Student: I want to know when an interstitial Frank loop should turn into a perfect loop. My first guess is never. The Frank loop has b = a/3⟨111⟩, so b² = a²/3. The perfect loop has b = a/2⟨110⟩, so b² = a²/2. Line energy grows with b², so the conversion costs energy.

Lecturer: It costs line energy, and it saves fault energy. The line cost grows roughly as the perimeter and the saving grows as the area, so there can be a radius above which the saving wins. Let me fix the conventions. The crystal is diamond cubic with cubic lattice constant a. The loop is a circle of radius R on a {111} plane, and it keeps its radius and plane during conversion. The crystal is infinite and elastically isotropic, with shear modulus μ and Poisson ratio ν. The extrinsic fault has energy γ per unit area. Both loops get the same core radius r₀, and R ≫ r₀. The claim is that the energies are equal at

R = μa²(2 − ν)[ln(4R/r₀) − 2] / [24πγ(1 − ν)],   (1)

and that conversion lowers the energy above the larger root of this equation. Here r₀ is the separation below which pairs of line elements are left out of the elastic energy.

Student: An interstitial loop holds an extrinsic fault. Doesn't removing that take two Shockley partials, on neighbouring planes? Your energy should then contain two shears.

Lecturer: Two partials sweep the loop, and their Burgers vectors add at its rim. Take the Frank vector a/3[111]. The two partials can be a/6[2 −1 −1] and a/6[−1 2 −1]. Their sum is a/6[1 1 −2], and

a/3[111] + a/6[1 1 −2] = a/2[110].

We compare the initial and final states, so the sum is what enters. It lies in the loop plane, because [111]·[1 1 −2] = 0. Call the Frank vector bₙ, normal to the plane, and the added shear bₛ. Then bₛ² = 6a²/36 = a²/6.

FIRST DERIVATION: LINE INTEGRALS

Student: So you add the energy of a shear loop with b² = a²/6. What about the interaction between the normal part and the shear part?

Lecturer: Blin's formula settles that. For a closed loop in an infinite isotropic linear medium, the self-energy is

W = (μ/8π) ∮∮ (b·dl)(b·dl′)/r + [μ/(8π(1 − ν))] ∮∮ (b×dl)·T·(b×dl′),   (2)

where r is the distance between the two line elements and Tᵢⱼ = δᵢⱼ/r − rᵢrⱼ/r³. Pairs with r < r₀ are omitted.

Put b = bₙ + bₛ. In the first integral bₙ·dl = 0, so there is no cross term. In the second, bₙ×dl lies in the loop plane and bₛ×dl′ is normal to it. The tensor T would have to connect an in-plane direction with the normal. Since r lies in the plane, those components vanish. The cross energy is zero.

Student: And the normal part?

Lecturer: It is the same for both loops: same bₙ, same R, same r₀. It cancels in the difference. What remains is the shear part.

Let bₛ point along x, with z normal to the loop. Then bₛ·dl = bₛdlₓ, and bₛ×dl = bₛdl_y ẑ. Also T_zz = 1/r. Define

J = ∮∮ dl·dl′/r, with r > r₀.

By circular symmetry the x and y products each contribute J/2. Equation (2) gives

Wₛ = (μbₛ²/8π)(J/2)[1 + 1/(1 − ν)] = μbₛ²(2 − ν)J / [16π(1 − ν)].   (3)

Student: Now you need J, and it diverges without the cutoff.

Lecturer: Let θ be the angle between two points on the circle. Their distance is 2R sin(θ/2), and dl·dl′ = R² cos θ dφ dθ. The cutoff angle θ₀ obeys 2R sin(θ₀/2) = r₀. The two arcs on either side of a point are equal, so

J = 2πR ∫ from θ₀ to π of cos θ / sin(θ/2) dθ.

Write cos θ = 1 − 2 sin²(θ/2). An antiderivative is 2 ln tan(θ/4) + 4 cos(θ/2), which vanishes at θ = π. Therefore

J = 2πR[−2 ln tan(θ₀/4) − 4 cos(θ₀/2)].

For R ≫ r₀, θ₀ tends to r₀/R, so

J = 4πR[ln(4R/r₀) − 2].

Insert this in (3):

Wₛ = μbₛ²R(2 − ν)[ln(4R/r₀) − 2] / [4(1 − ν)].   (4)

Student: I object to the 2. I have a formula for a prismatic loop with ln(4R/r₀) − 1 in the bracket. You use one cutoff for everything, so why not one bracket?

Lecturer: Your bracket belongs to the normal part. There bₙ×dl is radial, and the second term of T no longer drops out. The two radial unit vectors e and e′ satisfy e·r = 2R sin²(θ/2) and e′·r = −2R sin²(θ/2), with r = R(e − e′). The term −(e·r)(e′·r)/r³ therefore equals sin(θ/2)/(2R). Relative to the shear case, the angular integrand cos θ/sin(θ/2) gains sin(θ/2). Its integral from 0 to π is 2, so the bracket rises by 1:

Wₙ = μbₙ²R[ln(4R/r₀) − 1] / [2(1 − ν)].

This energy is present before and after conversion. The difference between the loops carries the shear bracket, with its 2.

Student: Fine. Then the balance is short.

Lecturer: With bₛ² = a²/6, the energy change on conversion is

ΔE = μa²R(2 − ν)[ln(4R/r₀) − 2] / [24(1 − ν)] − πR²γ.   (5)

Setting ΔE = 0 and dividing by πRγ gives (1).

SECOND DERIVATION: SLIP ON THE LOOP PLANE

Student: Everything hangs on Blin's formula and on how you cut it off. Can you get there without it?

Lecturer: Yes. Forget the line and look at the plane z = 0. The shear part of the loop is a displacement jump Δ across that plane, equal to bₛ inside the circle and zero outside. I find the traction caused by a sinusoidal jump, add the waves, and compute the work of making the jump.

Start with a jump Δ cos kx directed along y, transverse to the wavevector. The displacement u_y = ±(Δ/2)e^(−k|z|) cos kx satisfies equilibrium, with the upper sign for z > 0. The traction on the plane is

σ_yz = −(μk/2)Δ cos kx.

Student: And the longitudinal jump?

Lecturer: It takes an Airy function. Let the jump point along x. By mirror antisymmetry uₓ is odd in z, u_z is even and σ_zz is odd. Traction continuity then makes σ_zz zero on the plane. For z > 0 take the biharmonic function

Φ = C z e^(−kz) sin kx,

with σₓₓ = ∂²Φ/∂z², σ_zz = ∂²Φ/∂x² and σₓ_z = −∂²Φ/∂x∂z. At z = 0,

σₓₓ = −2kC sin kx,  σ_zz = 0,  σₓ_z = −kC cos kx.

In plane strain ∂uₓ/∂x = [(1 − ν)σₓₓ − νσ_zz]/(2μ). Integration gives uₓ = (1 − ν)(C/μ) cos kx on the upper face. This must equal (Δ/2) cos kx, so C = μΔ/[2(1 − ν)] and

σₓ_z = −μkΔ cos kx / [2(1 − ν)].

The stiffness for the longitudinal wave is 1/(1 − ν) times that for the transverse one.

Student: And the opening from the Frank part? You need a reason to drop the cross term again.

Lecturer: Symmetry supplies it. A normal opening has u_z odd and in-plane displacements even in z, so its shear traction is odd. Continuity makes that traction zero on the plane. It does no work on the shear jump, and the cross energy vanishes. The normal energy itself is common to both loops.

The traction is linear in the jump, so the work is W = −½∫τ·Δ dA. For a wavevector at angle ψ to bₛ, the jump splits into a longitudinal part with weight cos²ψ and a transverse part with weight sin²ψ. Hence

Wₛ = ½ ∫ d²k/(2π)² (μk/2)|Δ(k)|² [cos²ψ/(1 − ν) + sin²ψ].

A circular loop has |Δ(k)| independent of ψ. The bracket averages to (2 − ν)/[2(1 − ν)].

Student: A sharp jump will diverge here too. What is your cutoff now?

Lecturer: I spread the rim. The transform of a disc of unit height is 2πR J₁(kR)/k, where J₁ is the Bessel function. I multiply it by e^(−kr₀). For a straight line this turns the step into a smooth ramp with Burgers-vector density bₛr₀/[π(x² + r₀²)], so r₀ is the half-width of the core. Then

Wₛ = μbₛ²(2 − ν)/[8(1 − ν)] · 2πR · I(ε),   (6)

I(ε) = ∫ from 0 to ∞ of J₁²(t) e^(−εt) dt,  ε = 2r₀/R.

Student: You need I for small ε, where it grows logarithmically. The logarithm is easy. The constant decides between 1 and 2, so please don't wave at it.

Lecturer: At large t, J₁²(t) = (1 − sin 2t)/(πt) + O(1/t²). Let g(t) be J₁²(t) minus 1/(πt) for t > 1, and J₁²(t) for t < 1. Its integral c converges. The subtracted piece contributes E₁(ε)/π, where E₁ is the exponential integral, and E₁(ε) → −ln ε − γ_E with Euler's constant γ_E. So

I(ε) → c + (−ln ε − γ_E)/π.

To find c, use the Weber–Schafheitlin integral, valid for 0 < s < 3:

∫ from 0 to ∞ of t^(−s)J₁²(t) dt = Γ(s)Γ(3/2 − s/2) / [2^s Γ²(1/2 + s/2)Γ(3/2 + s/2)].

As s → 0 the left side is 1/(πs) + c, by the same subtraction. Expand the right side with ψ₀ the digamma function:

(1/π)[1/s − γ_E − ln 2 − ψ₀(3/2) − ψ₀(1/2)].

Since ψ₀(1/2) = −γ_E − 2 ln 2 and ψ₀(3/2) = ψ₀(1/2) + 2, we get c = (γ_E + 3 ln 2 − 2)/π. Euler's constant cancels:

I(ε) → [ln(8/ε) − 2]/π = [ln(4R/r₀) − 2]/π.

Put this in (6) and equation (4) returns. Subtracting the fault energy πR²γ gives (5), and ΔE = 0 gives (1).

Student: It returns because you called two different things r₀. One is a forbidden separation, the other a half-width. Why should they be equal?

Lecturer: Test them on something simpler: two opposite straight lines a distance d apart, bounding a slipped strip, with d ≫ r₀. In the first method the energy contains

∫ from r₀ to L of ds/s − ∫ from 0 to L of ds/√(s² + d²) → ln(d/2r₀) as L → ∞.

In the second it contains

∫ from 0 to ∞ of (1 − cos kd)e^(−2kr₀)/k dk = ½ ln(1 + d²/4r₀²) → ln(d/2r₀).

For screw lines the prefactor is μb²/(2π) in both methods, and for edge lines with b in the strip it is μb²/[2π(1 − ν)]. The two definitions give the same straight-line energies for in-plane b, so the same r₀ may be used in both loop calculations.

WHICH ROOT, AND A WORKED LOOP

Student: Equation (1) has R on both sides. How do I know there is a single threshold?

Lecturer: Define Λ = μa²(2 − ν)/[24πγ(1 − ν)]. Conversion lowers the energy when

h(R) = R − Λ[ln(4R/r₀) − 2] > 0.

The second derivative is Λ/R², so h is convex, with its minimum at R = Λ. There h = Λ[3 − ln(4Λ/r₀)]. If 4Λ/r₀ > e³, the minimum is negative and there are two roots. The larger one exceeds Λ, and h is positive everywhere above it. That is the unfaulting radius.

Student: Then below the smaller root conversion is favourable again. A tiny loop would unfault?

Lecturer: The derivation does not support that reading. At the smaller root R < Λ, so (1) makes the bracket less than 1. Thus ln(4R/r₀) < 3 and R < e³r₀/4. That is a few core radii, while we assumed R ≫ r₀. If 4Λ/r₀ < e³, h has no root, and (1) supplies no threshold.

Student: Give me numbers, with the core radius equal to one Burgers vector.

Lecturer: I'll use a model diamond-cubic crystal with assumed parameters: μ = 60 GPa, ν = 0.2, a = 0.5 nm and γ = 0.05 J/m². I take the Burgers vector of the perfect loop for both loops, so r₀ = a/√2 = 0.354 nm. Then Λ = 8.95 nm and 4Λ/r₀ = 101, which exceeds e³. The larger root is

R = 35.9 nm,

or 101 core radii. The smaller root is 0.707 nm, and we discard it for the reason just given.

Student: Show me that the sign is right on each side.

Lecturer: Use (5). At half the unfaulting radius, conversion raises the energy by 206 eV. At twice that radius, it lowers the energy by 2090 eV.

At what radius does the fault energy saved overtake the elastic cost? The plot shows the two terms of (5), each as a positive energy, against R, with μ = 60 GPa, ν = 0.2, a = 0.5 nm, γ = 0.05 J/m² and r₀ = 0.354 nm held fixed. The curves cross at R = 35.9 nm: in the plotted range the elastic cost is larger below this radius, and the saving is larger above it.

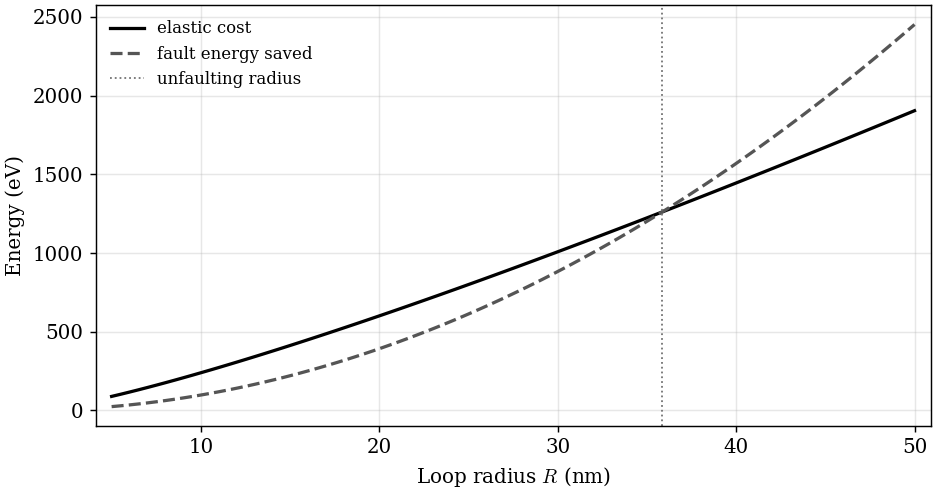

Student: What if I choose the Frank loop's Burgers vector as the core radius?

Lecturer: Use it for both loops, r₀ = a/√3. The logarithm grows, and the model's unfaulting radius moves up to 38.3 nm. What you may not do is give each loop its own r₀ within (1), because the normal energies would then fail to cancel.

WHAT EACH ROUTE ASSUMES

Student: So what did each route take for granted?

Lecturer: Both assume linear isotropic elasticity, an infinite crystal with no other stress, a circular loop fixed in radius and plane, a uniform fault energy, and R ≫ r₀. Both give the two loops equal core treatment, with no further difference in core energy. Both compare end states, so (1) is an energy criterion and contains no barrier or rate.

The line-integral route also assumes Blin's formula and a sharp core rule: pairs of elements closer than r₀ contribute nothing. It needs no picture of how the slip is distributed inside the core.

The slip-plane route assumes a core spread within the loop plane, with the profile set by e^(−kr₀). It also places the net shear on one plane, although the two partials sweep neighbouring planes. It derives its elastic response from equilibrium and does not use Blin's formula.

Student: And my original objection?

Lecturer: Your b² argument gives the right sign for the elastic term in (5) when ln(4R/r₀) > 2. The fault term has the opposite sign and grows faster with R. Above the larger root of (1), it wins.